# When one bath gives two nickel surfaces: the bistability window of a suppressor

**Student:** You say that the same bath, at the same potential, can leave a nickel surface either growing fast or blocked. I object. Supply and loss of suppressor must balance, and one balance should give one coverage.

**Lecturer:** It would, if the loss rose steadily with coverage. Let us build the smallest model and count the balances. Take one flat, uniform patch of nickel under one stagnant layer of thickness $\delta$. The one unknown is $\theta$, the fraction of the patch covered by polyethyleneimine. The premises are these.

1. The bare metal grows at speed $v_0$ and the covered metal at $v_1$, with $v_0>v_1>0$. Both are fixed, so the mean speed is $v(\theta)=v_0(1-\theta)+v_1\theta$.
2. Suppressor leaves the surface by burial in the deposit. The flux is $B\theta v(\theta)$, where $B$ is the amount buried per volume of deposit at full coverage.
3. Suppressor arrives by diffusion through the layer, with a linear profile at each moment. Its concentration is $c$ in the bulk and $c_s$ at the surface.
4. It adsorbs on bare metal at the rate $kc_s(1-\theta)$.

With $\Gamma$ the amount per area at full coverage, the equations are

$$\Gamma\frac{d\theta}{dt}=J-B\theta v(\theta),\qquad J=\frac{D}{\delta}(c-c_s)=kc_s(1-\theta).$$

**Student:** That is two unknowns, $\theta$ and $c_s$.

**Lecturer:** The second pair of equalities removes $c_s$. Define $\varepsilon=D/(\delta k)$, the ratio of the transport coefficient to the adsorption coefficient. Then

$$c_s=\frac{\varepsilon c}{\varepsilon+1-\theta},\qquad J=\frac{Dc}{\delta}\,\frac{1-\theta}{1-\theta+\varepsilon}.$$

Adsorption much faster than transport means $\varepsilon\to0$. For any fixed $\theta<1$ this gives $c_s\to0$ and $J\to Dc/\delta$: the surface takes all that diffusion can deliver.

## The full surface

**Student:** Then I have you. Suppose the delivery exceeds the burial at full coverage. The coverage would have to grow past 1.

**Lecturer:** At $\theta=1$ there is no bare metal left to adsorb on, so the limit has to be taken with more care. The bare fraction $1-\theta$ can shrink together with $\varepsilon$, and then $J$ takes any value between 0 and $Dc/\delta$. The surface takes up just what burial removes, $J=Bv_1$. The surplus stays in solution, and the surface concentration rises until

$$\frac{D}{\delta}(c-c_s)=Bv_1,\qquad c_s=c-\frac{Bv_1\delta}{D}.$$

This requires $c_s>0$, hence $Dc/\delta>Bv_1$. So the full surface is a steady state when delivery exceeds $Bv_1$. Call it the passive state.

**Student:** Steady, perhaps. Is it stable?

**Lecturer:** Open a small gap in the coverage. The uptake returns to $Dc/\delta$, while the burial stays close to $Bv_1$, which is smaller. The gap closes, so the state is stable.

## The model with six to one

**Student:** Now show me the other state, without a page of general algebra.

**Lecturer:** Let bare metal grow six times as fast as covered metal, $v_0=6v_1$. Measure the delivery as a speed,

$$w=\frac{Dc}{\delta B},$$

and choose $w=\tfrac85v_1$. For $\theta<1$ the balance is $w=\theta v(\theta)$, or

$$\frac85=6\theta-5\theta^2 .$$

Its solutions are $\theta=\tfrac25$ and $\theta=\tfrac45$. You can check them by hand. At $\theta=\tfrac25$ the growth speed is $4v_1$, and $\tfrac25\cdot4=\tfrac85$. At $\theta=\tfrac45$ it is $2v_1$, and $\tfrac45\cdot2=\tfrac85$.

**Student:** So twice the coverage is buried at the same rate?

**Lecturer:** Yes, because the deposit grows half as fast. The burial flux is a product: coverage raises one factor and lowers the other. That is why one balance can have more than one solution.

**Student:** With the full surface that makes three states. You promised two.

**Lecturer:** Two of the three are stable. Insert the roots in the rate equation:

$$\frac{\Gamma}{Bv_1}\frac{d\theta}{dt}=5\left(\theta-\frac25\right)\left(\theta-\frac45\right),\qquad \theta<1 .$$

Below $\tfrac25$ the right side is positive, between the roots it is negative, and above $\tfrac45$ it is positive again. The coverage therefore moves towards $\tfrac25$ from both sides and away from $\tfrac45$ on both sides. The state at $\tfrac25$ is the active one. The state at $\tfrac45$ is the threshold: a patch that starts below it becomes active, and a patch that starts above it becomes passive.

**Student:** Does it reach full coverage, or does it creep towards it for ever?

**Lecturer:** In the limit $\varepsilon\to0$ it arrives in a finite time. Start at $\theta=\tfrac9{10}$ and separate the variables:

$$t=\frac{\Gamma}{Bv_1}\int_{9/10}^{1}\frac{d\theta}{5(\theta-\frac25)(\theta-\frac45)}
=\frac{\Gamma}{2Bv_1}\left[\ln\frac{\theta-\frac45}{\theta-\frac25}\right]_{9/10}^{1}
=\frac{\Gamma}{2Bv_1}\ln\frac53 .$$

## Putting in a bath

**Student:** I would like to see concentrations and seconds.

**Lecturer:** Then we need a model bath. All the parameters in this list are assumed, so the results belong to the model. Amounts of suppressor are counted in moles of repeat units.

- Growth speeds: $v_0$ = 6 nm/s and $v_1$ = 1 nm/s
- Burial: $B$ = 50 mol/m³
- Full coverage: $\Gamma$ = 10⁻⁵ mol/m²
- Transport: $D$ = 10⁻¹⁰ m²/s and $\delta$ = 10 µm

Let the bulk concentration be set to $c$ = 0.008 mol/m³. The delivery speed is then $w$ = 1.60 nm/s, which is the $\tfrac85v_1$ of our example. The active patch grows at 4 nm/s and the passive patch at 1 nm/s, in the same solution. In the passive state the concentration at the surface is 0.00300 mol/m³. The passage from $\theta=\tfrac9{10}$ to full coverage takes 51 s.

**Student:** You let the diffusion profile follow the coverage at once. Do these numbers allow that?

**Lecturer:** Compare the two time scales. The diffusion time $\delta^2/D$ is 1.0 s, and the coverage time $\Gamma/(Bv_0)$ is 33 s. The first is less than a tenth of the second. The linear profile remains a premise of the model, and the steady balances do not depend on $\Gamma$.

## From the example to the general window

**Student:** You chose $\tfrac85$ with care. What if I choose another delivery?

**Lecturer:** Keep six to one and let $w$ vary. The roots are

$$\theta_\pm=\frac{3\pm\sqrt{9-5w/v_1}}{5}.$$

They are real and distinct when $w<\tfrac95v_1$. The larger root lies below 1 when $\sqrt{9-5w/v_1}<2$, which means $w>v_1$. So the active and passive states coexist for

$$v_1<w<\frac95v_1 .$$

**Student:** And for arbitrary speeds?

**Lecturer:** Write the burial, divided by $B$, as

$$f(\theta)=\theta[v_0(1-\theta)+v_1\theta]=v_0\theta-(v_0-v_1)\theta^2 .$$

This is a parabola that opens downwards. Its derivative $v_0-2(v_0-v_1)\theta$ vanishes at

$$\theta^*=\frac{v_0}{2(v_0-v_1)},\qquad f(\theta^*)=\frac{v_0^2}{4(v_0-v_1)} .$$

The peak lies at a coverage below 1 if $v_0>2v_1$. Assume that. Then $f$ rises from 0 to its peak and falls to $f(1)=v_1$. Three cases follow.

- For $w<v_1$ the line of constant delivery cuts $f$ once, on the rising side. The full surface loses more than it receives. The patch is active.
- For $v_1<w<f(\theta^*)$ the line cuts $f$ once on each side of the peak. The rising side gives the stable active state, the falling side gives the threshold, and the full surface is stable too.
- For $w>f(\theta^*)$ delivery exceeds burial at every coverage. The patch becomes passive.

Restore $B$, and the window is

$$\boxed{\,Bv_1<\frac{Dc}{\delta}<\frac{Bv_0^2}{4(v_0-v_1)}\,},\qquad v_0>2v_1,\quad \varepsilon\to0 .$$

**Student:** Let me compare. With $v_0=6v_1$ the upper bound is $36v_1^2/(20v_1)=\tfrac95v_1$ per unit of $B$. That agrees with the discriminant.

**Lecturer:** And the lower bound agrees with the condition that the larger root stays below 1. In our bath the edges lie at bulk concentrations of 0.00500 and 0.00900 mol/m³. The chosen concentration lies between them.

The burial flux divided by $B$, $f(\theta)$, is plotted here against the coverage, with $v_0$ = 6 nm/s and $v_1$ = 1 nm/s held fixed; horizontal lines mark the chosen delivery and the two edges of the window. The delivery line at $w$ = 1.60 nm/s cuts the curve on the rising side at the active state, $\theta=\tfrac25$, and on the falling side at the threshold, $\theta=\tfrac45$. At full coverage the curve ends below that line, so the passive state exists as well.

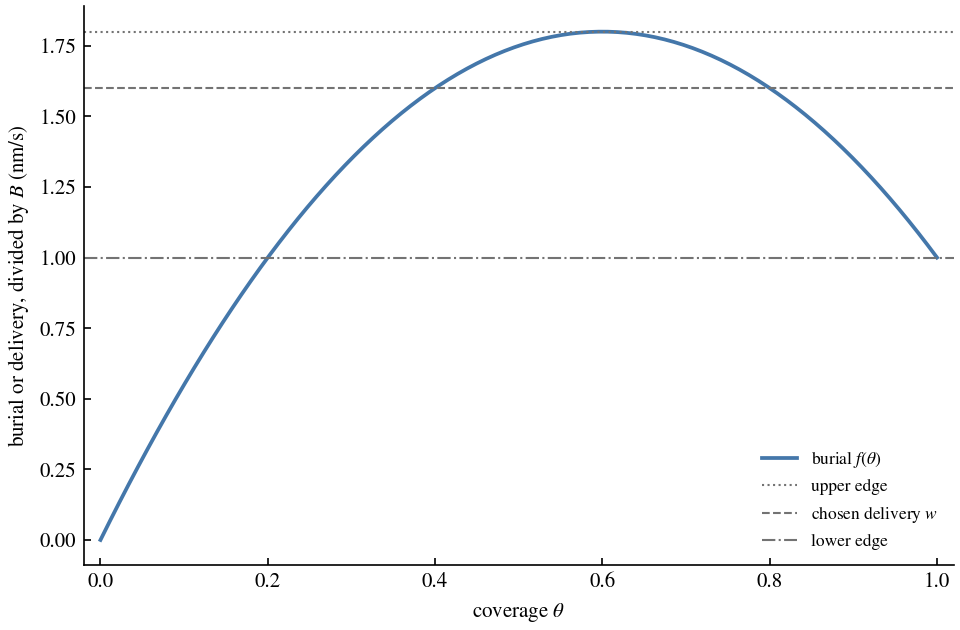

## A gap that is no window

**Student:** I found something suspicious. Subtract your two bounds:

$$\frac{v_0^2}{4(v_0-v_1)}-v_1=\frac{(v_0-2v_1)^2}{4(v_0-v_1)} .$$

That is a square over a positive number. The gap is open for $v_0<2v_1$ as well. Why do you need the extra condition?

**Lecturer:** Your algebra is right, and it shows that the two inequalities do not suffice by themselves. Raise the assumed speed on covered metal to 4 nm/s and keep $v_0$. The two bounds, per unit of $B$, become 4 and 4.5 nm/s, so there is a gap. The peak of the parabola, however, now sits at $\theta^*$ = 1.5, and no surface has that coverage.

**Student:** What happens at real coverages, between 0 and 1?

**Lecturer:** The slope $f'(\theta)$ is linear in $\theta$. It equals $v_0>0$ at $\theta=0$ and $2v_1-v_0$ at $\theta=1$. If $v_0\le2v_1$, the slope is positive for all $\theta<1$, and $f$ rises throughout. A delivery below $v_1$ then gives one partly covered state, and a delivery above $v_1$ gives the full surface. The two never coexist. Your first objection, one balance and one coverage, holds in this case.

## Adsorption at a finite rate

**Student:** My last complaint is the limit itself. A finite $k$ leaves some bare metal, so your passive state at $\theta=1$ does not exist.

**Lecturer:** It moves to a coverage slightly below 1. Let $u=1-\theta$ be the bare fraction. A steady state now obeys

$$w=W(u)=f(1-u)\left(1+\frac{\varepsilon}{u}\right),\qquad f(1-u)=v_1+(v_0-2v_1)u-(v_0-v_1)u^2 .$$

The rate equation becomes

$$\frac{\Gamma}{B}\frac{d\theta}{dt}=\frac{u}{u+\varepsilon}\,[w-W(u)] .$$

A state is stable where $W$ rises with coverage, that is, where it falls with $u$. The edges of the window are the turning points of $W$.

**Student:** Could there be many turning points?

**Lecturer:** At most two. The second derivative is $W''(u)=-2(v_0-v_1)+2\varepsilon v_1/u^3$, which changes sign once, so $W'$ has at most two zeros. For small $\varepsilon$ and $v_0>2v_1$ both exist. One is the old peak, and its height changes by an amount of order $\varepsilon$. The other is a minimum close to full coverage, where $u$ is of order $\sqrt\varepsilon$. There, up to terms of order $\varepsilon$,

$$W(u)\approx v_1+(v_0-2v_1)u+\frac{\varepsilon v_1}{u} .$$

Set the derivative to zero:

$$u_{\min}\approx\sqrt{\frac{\varepsilon v_1}{v_0-2v_1}},\qquad
W_{\min}\approx v_1+2\sqrt{\varepsilon v_1(v_0-2v_1)} .$$

As $\varepsilon\to0$ the minimum tends to $v_1$, which is the lower edge we had.

**Student:** So slower adsorption raises the lower edge first. How far does it move in our bath?

**Lecturer:** Assume $k$ = 10 cm/s, which gives $\varepsilon$ = 1.00 × 10⁻⁴. With $D$, $\delta$ and $k$ fixed, $\varepsilon$ does not depend on $c$, so we can read the edges as concentrations.

| Edge of the window | Limit $\varepsilon\to0$, mol/m³ | Turning point of $W$ at this $k$, mol/m³ |
|---|---:|---:|
| Lower | 0.005000 | 0.005201 |
| Upper | 0.009000 | 0.009002 |

The square-root formula gives 0.005200 mol/m³ for the lower edge. At the chosen bulk concentration the passive state has a coverage of 0.99983.

## Where the suppression breaks down

**Student:** Then tell me what I would see if I diluted the bath slowly, starting from a passive surface.

**Lecturer:** Use the limit $\varepsilon\to0$ and the six-to-one model. The threshold $\theta_+$ climbs towards 1 as $w$ falls. At $w=v_1$ it meets the full surface, and the passive state loses its stability. Just below that delivery the remaining steady state is close to $\theta=\tfrac15$. The growth speed rises from $v_1$ to about $5v_1$, in our bath from 1 to 5 nm/s. That jump is the breakdown of the suppressor.

**Student:** And if I then add suppressor again, it jumps back at the same concentration?

**Lecturer:** No. The patch now follows the active root. That root survives until $w=\tfrac95v_1$, where it meets the threshold at $\theta=\tfrac35$. There the growth speed is $3v_1$, and beyond that point the coverage runs up to 1. Breakdown occurs at the lower edge and recovery at the upper edge. Between them, the history of the patch decides which of the two balances it keeps.